# Capillary levelling rate of a flowable film

A flowable film is deposited on a flat surface in which two materials form a flush, periodic pattern. If the two materials collect film at different rates, the film surface carries a ripple with the period of the pattern. Surface tension drives liquid from the crests to the troughs, and viscosity limits the flow. For a film of mean thickness $h$, viscosity $\eta$ and surface tension $\gamma$, a small ripple of wavenumber $q$ decays at the rate

$$
\Gamma=\frac{\gamma h^3q^4}{3\eta}\qquad (qh\ll 1).
$$

The derivation first finds the decay rate for any value of $qh$ and then takes the limit of small $qh$. This order yields both the result and its first correction.

## Premises and conventions

The coordinate $x$ runs along the substrate and $z$ points away from it, with the substrate at $z=0$. Nothing varies along the third direction. The film surface lies at

$$
H(x,t)=h+a(t)\cos qx,\qquad q=\frac{2\pi}{\Lambda},
$$

where $\Lambda$ is the pitch of the ripple and $a$ is its amplitude, measured from the mean level to a crest. The premises are:

1. The liquid is Newtonian and incompressible, with a viscosity that is uniform in space. Deposition has stopped, and the film neither evaporates nor changes volume by reaction.
2. Inertia and body forces, including gravity, are left out. So are forces between the substrate and the film surface that depend on film thickness.
3. The substrate is flat, rigid and impermeable, and the liquid does not slip on it.
4. The gas exerts a uniform pressure $p_g$ and no shear stress. The surface tension is uniform and constant.
5. The ripple is small: $|a|\ll h$ and $|a|q\ll1$. Terms of second and higher order in $a$ are dropped.

The viscosity is also constant in time until a later section relaxes this condition.

## Flow equations

Let $u$ and $w$ be the velocities along $x$ and $z$, and let $p$ be the pressure. Under premises 1 and 2, conservation of volume and momentum gives the Stokes equations:

$$
\partial_xu+\partial_zw=0,
$$

$$
\partial_xp=\eta(\partial_x^2+\partial_z^2)u,\qquad
\partial_zp=\eta(\partial_x^2+\partial_z^2)w.
$$

These equations contain no time derivative. At each instant the flow is therefore set by the current surface shape, and time enters through the motion of the surface.

## Boundary conditions

**Substrate.** Premise 3 gives $u=w=0$ at $z=0$.

**Shear stress at the surface.** A flat film is at rest with $p=p_g$, so the velocities and the pressure change caused by the ripple are of first order in $a$. The surface slope is also of first order. Corrections to the shear condition due to the slope are products of a viscous stress and a slope, and hence of second order. Moving the condition from $z=H$ to $z=h$ likewise changes it at second order. What remains is

$$
\partial_zu+\partial_xw=0\qquad\text{at }z=h.
$$

**Normal stress at the surface.** The curvature is $\partial_x^2H$ to first order. The balance between liquid stress, gas pressure and surface tension reads

$$
p-2\eta\,\partial_zw=p_g-\gamma\,\partial_x^2H
=p_g+\gamma q^2a\cos qx\qquad\text{at }z=h.
$$

The sign can be checked with a liquid at rest: under a crest $\partial_x^2H<0$, so the pressure there exceeds $p_g$.

**Motion of the surface.** A liquid particle on the surface stays on it, so $\partial_tH+u\,\partial_xH=w$. The product $u\,\partial_xH$ is of second order. Hence

$$
\frac{da}{dt}\cos qx=w(x,h,t).
$$

## Solving for the flow in the film

Volume conservation is satisfied identically by a stream function $\psi$ with $u=\partial_z\psi$ and $w=-\partial_x\psi$. The driving stress varies as $\cos qx$, so take $\psi=f(z)\sin qx$. Then

$$
u=f'(z)\sin qx,\qquad w=-q f(z)\cos qx.
$$

Differentiate the $x$ momentum equation with respect to $z$ and the $z$ momentum equation with respect to $x$. Subtracting them removes the pressure and leaves

$$
f''''-2q^2f''+q^4f=0.
$$

A trial solution $e^{mz}$ requires $(m^2-q^2)^2=0$. The roots $m=q$ and $m=-q$ are both double, so the general solution combines $\cosh qz$, $\sinh qz$, $z\cosh qz$ and $z\sinh qz$.

Write $Z=qz$ and $f(z)=F(Z)$. The substrate conditions become $F(0)=0$ and $F'(0)=0$, where a prime on $F$ means a derivative with respect to $Z$. The first condition removes the term $\cosh Z$. The second makes the coefficients of $\sinh Z$ and $Z\cosh Z$ equal and opposite. With two remaining constants $B$ and $D$,

$$
F(Z)=B(\sinh Z-Z\cosh Z)+D\,Z\sinh Z.
$$

The derivatives needed at the surface are

$$
F'=-B\,Z\sinh Z+D(\sinh Z+Z\cosh Z),
$$

$$
F''=-B(\sinh Z+Z\cosh Z)+D(2\cosh Z+Z\sinh Z),
$$

$$
F'''=-B(2\cosh Z+Z\sinh Z)+D(3\sinh Z+Z\cosh Z).
$$

## Applying the surface stresses

Let $k=qh$, so the mean surface is at $Z=k$.

**Zero shear.** Inserting the velocities gives $f''+q^2f=0$ at $z=h$, or $F''(k)+F(k)=0$. With the expressions above,

$$
-2Bk\cosh k+2D(\cosh k+k\sinh k)=0.
$$

This fixes the ratio of $B$ to $D$. With one common constant $N$,

$$
B=N(\cosh k+k\sinh k),\qquad D=Nk\cosh k.
$$

The value of $F$ at the surface follows:

$$
\begin{aligned}
\frac{F(k)}{N}&=(\cosh k+k\sinh k)(\sinh k-k\cosh k)+k^2\sinh k\cosh k\\
&=\sinh k\cosh k-k(\cosh^2k-\sinh^2k)\\
&=\sinh k\cosh k-k.
\end{aligned}
$$

**Normal stress.** Integrating the $x$ momentum equation gives

$$
p=p_g-\frac{\eta}{q}\left(f'''-q^2f'\right)\cos qx.
$$

The integration constant is $p_g$, because the part of the normal stress that does not vary with $x$ must match the gas pressure. The $z$ momentum equation holds as well, by the equation for $f$.

Since $\partial_zw=-qf'\cos qx$, the normal stress condition becomes

$$
-\frac{\eta}{q}(f'''-q^2f')+2\eta qf'=\gamma q^2a\qquad\text{at }z=h.
$$

Substitute $f'=qF'$ and $f'''=q^3F'''$, then divide by $\eta q^2$:

$$
3F'(k)-F'''(k)=\frac{\gamma a}{\eta}.
$$

The left side is evaluated from the derivatives:

$$
\begin{aligned}
3F'(k)-F'''(k)&=2B(\cosh k-k\sinh k)+2Dk\cosh k\\
&=2N\left[\cosh^2k-k^2\sinh^2k+k^2\cosh^2k\right]\\
&=2N(\cosh^2k+k^2).
\end{aligned}
$$

Therefore

$$
N=\frac{\gamma a}{2\eta(\cosh^2k+k^2)}.
$$

All constants are now fixed. No second periodic flow satisfies the same conditions: the difference of two such flows would have zero velocity on the substrate and zero stress on the surface. No power would be supplied to it, so its viscous dissipation and strain rate would vanish. It would then be a rigid motion, which the no-slip condition sets to zero.

## Decay rate for any ratio of thickness to pitch

The surface condition gives $da/dt=-qF(k)$. Inserting $F(k)$ and $N$,

$$
\frac{da}{dt}=-\Gamma_k\,a,\qquad
\Gamma_k=\frac{\gamma q}{2\eta}\,
\frac{\sinh k\cosh k-k}{\cosh^2k+k^2},\qquad k=qh.
$$

The numerator equals $\tfrac12(\sinh2k-2k)$, which is positive for $k>0$. The ripple therefore decays at every wavenumber, and

$$
a(t)=a(0)\,e^{-\Gamma_kt}.
$$

## The thin-film limit

For small $k$, the numerator and denominator have the expansions

$$
\sinh k\cosh k-k=\frac{2k^3}{3}+\frac{2k^5}{15}+\cdots,
$$

$$
\cosh^2k+k^2=1+2k^2+\cdots.
$$

Their quotient is

$$
\frac{2k^3}{3}\left(1+\frac{k^2}{5}+\cdots\right)\left(1-2k^2+\cdots\right)
=\frac{2k^3}{3}\left(1-\frac{9k^2}{5}+\cdots\right).
$$

Multiplying by $\gamma q/(2\eta)$ and setting $k=qh$ gives

$$
\boxed{\Gamma_k=\frac{\gamma h^3q^4}{3\eta}
\left[1-\frac95(qh)^2+\cdots\right]}
$$

The leading term is the levelling rate stated at the start. The bracket shows what $qh\ll1$ means here: the relative correction is quadratic in $qh$, with coefficient $9/5$. Its negative sign means that the leading term overestimates the rate when $qh$ is small but finite.

## Where the powers come from

The same limit gives a simple picture of the flow. To leading order, $N=\gamma a/(2\eta)$, $B=N$ and $D=Nk$. Then $F'(Z)=N(2kZ-Z^2)$, and since $u=qF'\sin qx$,

$$
u=\frac{\gamma aq^3}{\eta}\left(hz-\frac{z^2}{2}\right)\sin qx.
$$

This half-parabola is zero at the substrate and has zero slope at the surface. The volume flow per unit width is

$$
Q=\int_0^h u\,dz=\frac{\gamma aq^3h^3}{3\eta}\sin qx.
$$

Each factor now has an origin:

- Curvature turns the surface height into a pressure and supplies $q^2$.
- The pressure gradient drives the flow and supplies another $q$.
- The surface falls where the flow diverges, $\partial_tH=-\partial_xQ$, which supplies the last $q$.
- The velocity profile, integrated over the film, supplies $h^3/3$.

The factor $1/3$ thus belongs to a film with no slip below and no shear stress above.

## Consequences for pitch and thickness

Define the levelling time $\tau$ as the time in which the amplitude falls by a factor $e$. In the thin-film limit,

$$
\tau=\frac1\Gamma=\frac{3\eta}{\gamma h^3q^4}
=\frac{3\eta\Lambda^4}{16\pi^4\gamma h^3}.
$$

At fixed $\eta$, $\gamma$ and $h$, doubling the pitch multiplies the levelling time by 16. At fixed pitch, halving the thickness multiplies it by 8.

The fourth power belongs to $qh\ll1$. In the opposite limit, $qh\gg1$, both $\sinh k\cosh k$ and $\cosh^2k$ approach $e^{2k}/4$, and the terms in $k$ and $k^2$ drop out beside them. Then

$$
\Gamma_k\to\frac{\gamma q}{2\eta},\qquad
\tau\to\frac{\eta\Lambda}{\pi\gamma}.
$$

The levelling time then grows as the first power of pitch and no longer depends on thickness.

The change from the fourth power of pitch to the first is plotted for fixed $h$, $\eta$ and $\gamma$, with the levelling time $1/\Gamma_k$ in units of $\eta h/\gamma$ and the pitch in units of $h$. The two limiting laws cross at $\Lambda/h=$ 5.49. Around this crossing the full levelling time lies clearly above both, and it approaches one of them on either side.

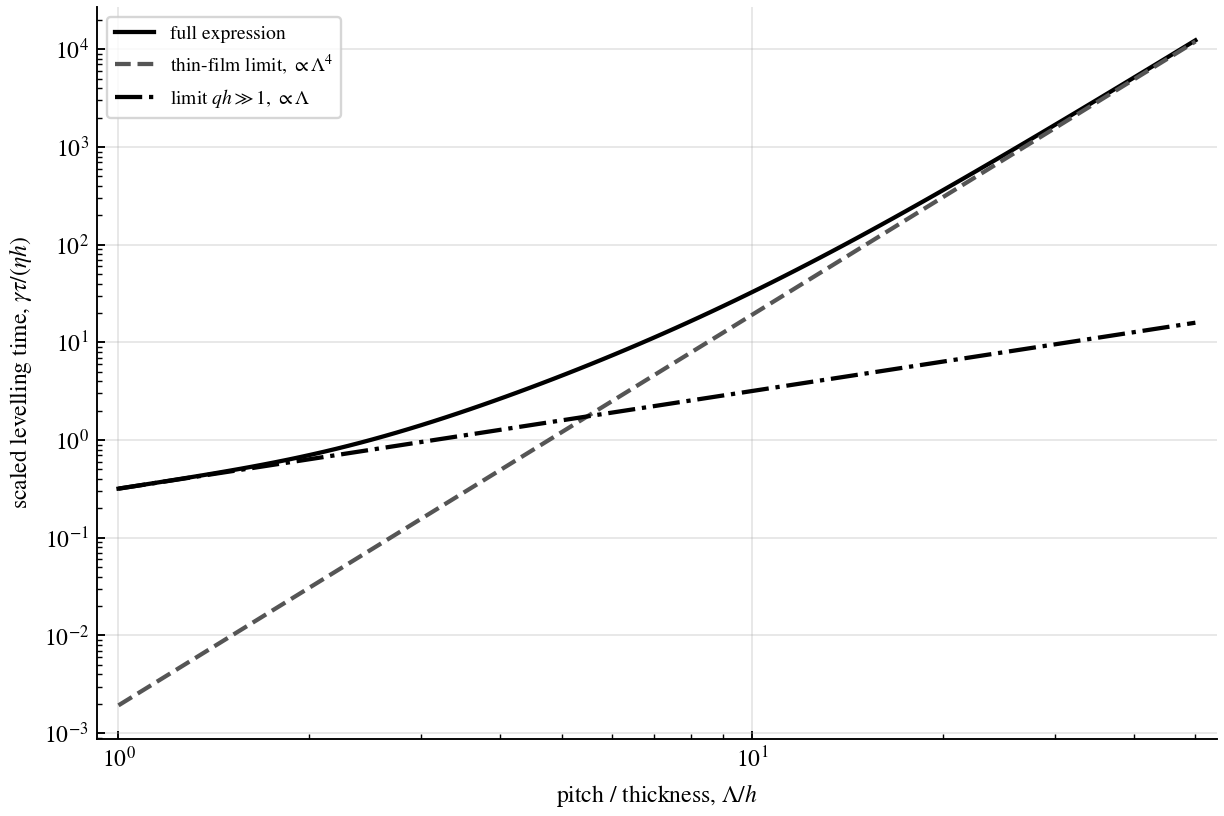

A periodic ripple that is not a pure cosine is a sum of harmonics with wavenumbers $nq$. The equations are linear in the amplitude, so each harmonic decays independently. As long as $nqh\ll1$, harmonic $n$ decays $n^4$ times as fast as the fundamental. Sharp features of the profile fade first, and the component at the full pitch remains longest among these harmonics.

## If the viscosity rises during levelling

Let the viscosity now depend on time while staying uniform in space, with $h$ and $\gamma$ still constant. Because the Stokes equations contain no time derivative, the rate at each instant follows from the current viscosity. Integrating $da/dt=-\Gamma(t)a$ in the thin-film limit gives

$$
a(t)=a(0)\exp\left[-\frac{\gamma h^3q^4}{3}\int_0^t\frac{dt'}{\eta(t')}\right].
$$

The time integral of $1/\eta$ therefore determines how far levelling proceeds. Take as a model $\eta(t)=\eta_0e^{t/t_c}$, where $t_c$ is the time in which the viscosity rises by a factor $e$. The integral from zero to infinity is $t_c/\eta_0$, so a finite ripple remains:

$$
\frac{a(\infty)}{a(0)}=e^{-t_c/\tau_0},\qquad
\tau_0=\frac{3\eta_0}{\gamma h^3q^4}.
$$

Setting $\tau_0=t_c$ defines the pitch at which a fraction $1/e$ of the ripple is frozen in:

$$
\Lambda_c=2\pi\left(\frac{\gamma h^3t_c}{3\eta_0}\right)^{1/4}.
$$

Ripples of longer pitch keep a larger fraction of their amplitude. Because of the fourth root, a 16-fold increase in $t_c$ doubles $\Lambda_c$.

## Numerical illustration: a polysilazane-like film before steam conversion

Consider a model flowable film that stands for a polysilazane-like layer held before steam conversion. Its mean thickness is 100 nm. The assumed surface tension is 0.025 N/m and the assumed viscosity is 10 Pa s, both constant during the hold. The results therefore describe this model film.

The initial ripple amplitude is 5 nm, and the target is 0.5 nm. The initial ratio $a/h$ is 0.050, and at the shortest pitch below the product $aq$ is 0.0079. The time to reach the target is $\ln[a(0)/a(t)]/\Gamma_k$. The table compares the levelling time $\tau$ in the thin-film limit with $1/\Gamma_k$ from the full expression, and the last column uses the full expression.

| Pitch (nm) | $qh$ | $\tau$, thin-film limit (s) | $1/\Gamma_k$ (s) | Time to target (s) |
|---:|---:|---:|---:|---:|
| 4000 | 0.157 | 0.197 | 0.206 | 0.474 |
| 8000 | 0.0785 | 3.15 | 3.19 | 7.34 |
| 16000 | 0.0393 | 50.5 | 50.6 | 117 |

At the shortest pitch, the full levelling time exceeds the thin-film value by 4.4 percent. The first correction, $\tfrac95(qh)^2$, gives 4.4 percent.

For a hold of 30 s, the ripples at the two shorter pitches reach the target. The ripple at the longest pitch does not: its amplitude is still 2.76 nm at the end of the hold. To reach the target at that pitch, the model film must stay fluid for 117 s.